How does FeO activity respond when the oxygen pressure over an iron silicate melt changes?

The system is a homogeneous FeO–Fe₂O₃–SiO₂ melt at fixed temperature and total pressure. An oxygen isobar is a curve of constant oxygen pressure p in the composition triangle. The task is to predict, from the direction of these isobars, how the activity a(FeO) responds to a change of p. The iron-to-silicon ratio stays fixed while p changes.

STEP 1. From chemical potentials to a slope

Choose the components 1 = O, 2 = FeO, 3 = SiO₂. Since Fe₂O₃ = 2 FeO + O, a melt containing b mol Fe₂O₃, c mol FeO and s mol SiO₂ has

n₁ = b, n₂ = c + 2b, n₃ = s.

Thus n₂ counts all the iron, and n₂/n₃ is the Fe/Si ratio.

Pause: which property of the Gibbs energy G links μ₂ to μ₁?

Its mixed second derivatives are equal, so ∂μ₂/∂n₁ = ∂μ₁/∂n₂. With ∂μ₁/∂n₁ > 0,

(∂μ₂/∂μ₁) at fixed n₂, n₃
= (∂μ₂/∂n₁)/(∂μ₁/∂n₁)
= (∂μ₁/∂n₂)/(∂μ₁/∂n₁)
= −(∂n₁/∂n₂) at fixed μ₁, n₃.

Chemical potentials are intensive, so the left side needs only a fixed ratio n₂/n₃. Call the slope m = (∂n₁/∂n₂) at fixed μ₁, n₃.

STEP 2. From the slope to a tangent intercept

Move a little along an isobar at fixed n₃. The material added, db of Fe₂O₃ and dc of FeO, contains no silica. The composition therefore moves along a straight line through the point of the FeO–Fe₂O₃ side where Fe₂O₃ : FeO = db : dc. This line is the tangent to the isobar.

Let y be the mole fraction of Fe₂O₃ at that intercept. Then

m = db/(dc + 2db) = y/(1 + y), or y = m/(1 − m).

For ideal oxygen gas, μ(O) = ½μ(O₂), so d ln a(O) = ½ d ln p. The Schuhmann relation becomes

d ln a(FeO) = −½ [y/(1 + y)] d ln p at fixed Fe/Si.

Pause: what are the sign and the largest possible size of the response if the intercept lies between the two corners?

For 0 < y < 1 the sign is negative: more oxygen lowers a(FeO). The factor y/(1 + y) lies between 0 and ½, so a(FeO) falls less steeply than p^(−1/4). If p rises by a factor of 10, a(FeO) is multiplied by a number between 0.562 and 1.

STEP 3. A model melt with curved isobars

Let u be the amount of FeO, v = 2b the amount of ½Fe₂O₃, and N = u + v + s. The assumed model has ideal mixing of these three units plus an excess Gibbs energy −RT k u s/N. The assumed attraction between FeO and SiO₂ is k = 2.

Define the ferric fraction f = v/(u + v) and the silica fraction S = s/N. Differentiating G gives

ln a(FeO) = ln[(1 − f)(1 − S)] − kS[1 − (1 − f)(1 − S)],
½ ln p = 2[ln(v/u) + kS] + constant.

The second line gives the isobars:

f/(1 − f) = constant × p^(1/4) exp(−kS).

On an isobar n₁ = n₂f/2 and S = n₃/(n₂ + n₃). Differentiation at fixed n₃ gives

m = ½ f [1 + C(1 − f)], with C = kS(1 − S).

Since 1 − 2m = (1 − f)(1 − Cf), the intercept lies between the corners whenever 0 < f < 1 and 0 ≤ C < 1. Under the same conditions dm/df = ½(1 + C − 2Cf) is positive. Raising p at fixed S raises f, and so shifts the intercept towards Fe₂O₃.

The assumed starting melt has f = 0.2 and S = 0.3. Its tangent meets the side at y = 0.154.

STEP 4. Predict, then calculate

Along a path of fixed S, df = ¼ f(1 − f) d ln p. Integrating the Schuhmann relation from f to f′ gives

ln(a′/a) = ln[(1 − f′)/(1 − f)] − C(f′ − f).

Change A: p is raised by a factor of 10.

Predict: does a(FeO) fall by more or by less than the starting tangent suggests?

Reasoning: holding the intercept at its starting value would multiply a(FeO) by 0.857. The intercept moves towards Fe₂O₃ during the change, so the fall must be larger.

Calculation: f rises to 0.308, and a(FeO) is multiplied by 0.827.

Change B: p is lowered by a factor of 10 from the same start.

Predict: is the response the mirror image of A on a logarithmic scale?

Reasoning: a(FeO) must rise. The intercept now moves towards FeO, where the response is weaker, so the logarithmic change is smaller than in A.

Calculation: f falls to 0.123, and a(FeO) is multiplied by 1.13. The change in ln a(FeO) is 0.124, against −0.190 in A.

Step 4, changes A and B: the figure shows the change in ln a(FeO) against the ratio of the new oxygen pressure p′ to the starting p, with k = 2, S = 0.3 and a starting f of 0.2. The straight line holds the intercept at its starting value; the model curve touches it at the start and bends below it on both sides. The fall at higher pressure is therefore larger than the starting tangent suggests, and the rise at lower pressure is smaller.

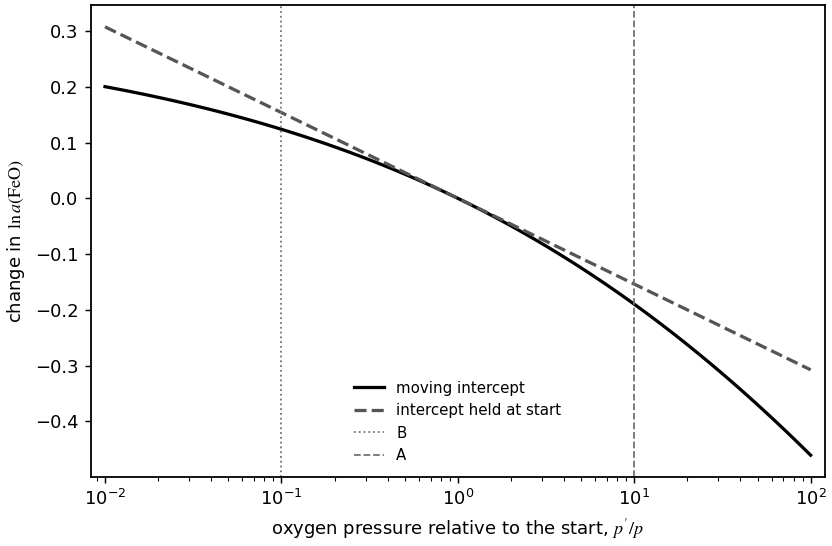

Change C: the melt is richer in silica, with S = 0.5. It starts at the same p as the original melt, and p is then raised by a factor of 10.

Predict: does the extra silica strengthen or weaken the response to oxygen?

Reasoning: two effects compete. Along the starting isobar, the factor exp(−kS) lowers f from 0.2 to 0.144, which reduces m. The bracket 1 + C(1 − f) grows from 1.34 to 1.43, which increases m. The fall of f wins: the starting intercept drops from y = 0.154 to y = 0.114. This points to a weaker initial response.

Calculation: the oxygen step multiplies a(FeO) by 0.862, a smaller fall than in A. This factor compares two melts with the same new Fe/Si ratio; it does not include the effect of adding the silica.

Change D: the attraction is switched off, k = 0, with the original starting f and S. Again p is raised by a factor of 10.

Predict: what happens to the isobars, and to the response?

Reasoning: with k = 0, each isobar has a constant v/u. It is a straight line through the SiO₂ corner, and m = f/2. At fixed S, f follows the same course with p as in A, but m is smaller at every point because the positive term C(1 − f) is gone. The fall must be smaller than in A.

Calculation: the starting intercept is y = 0.111, and a(FeO) is multiplied by 0.865.

STEP 5. Compare the answers

Change | Factor on a(FeO)
A, more oxygen | 0.827
B, less oxygen | 1.13
C, more oxygen in the silica-rich melt | 0.862
D, more oxygen without attraction | 0.865

The sign follows from the intercept lying between FeO and Fe₂O₃. The size follows from its position, integrated over ln p. These four factors belong to the model melt; the relation in Step 2 holds for any homogeneous melt that meets the stated premises.

Last prediction: what is the initial response if the tangent passes through the FeO corner?

There y = 0, so d ln a(FeO)/d ln p = 0 at fixed Fe/Si: a small change of oxygen pressure leaves a(FeO) unchanged to first order.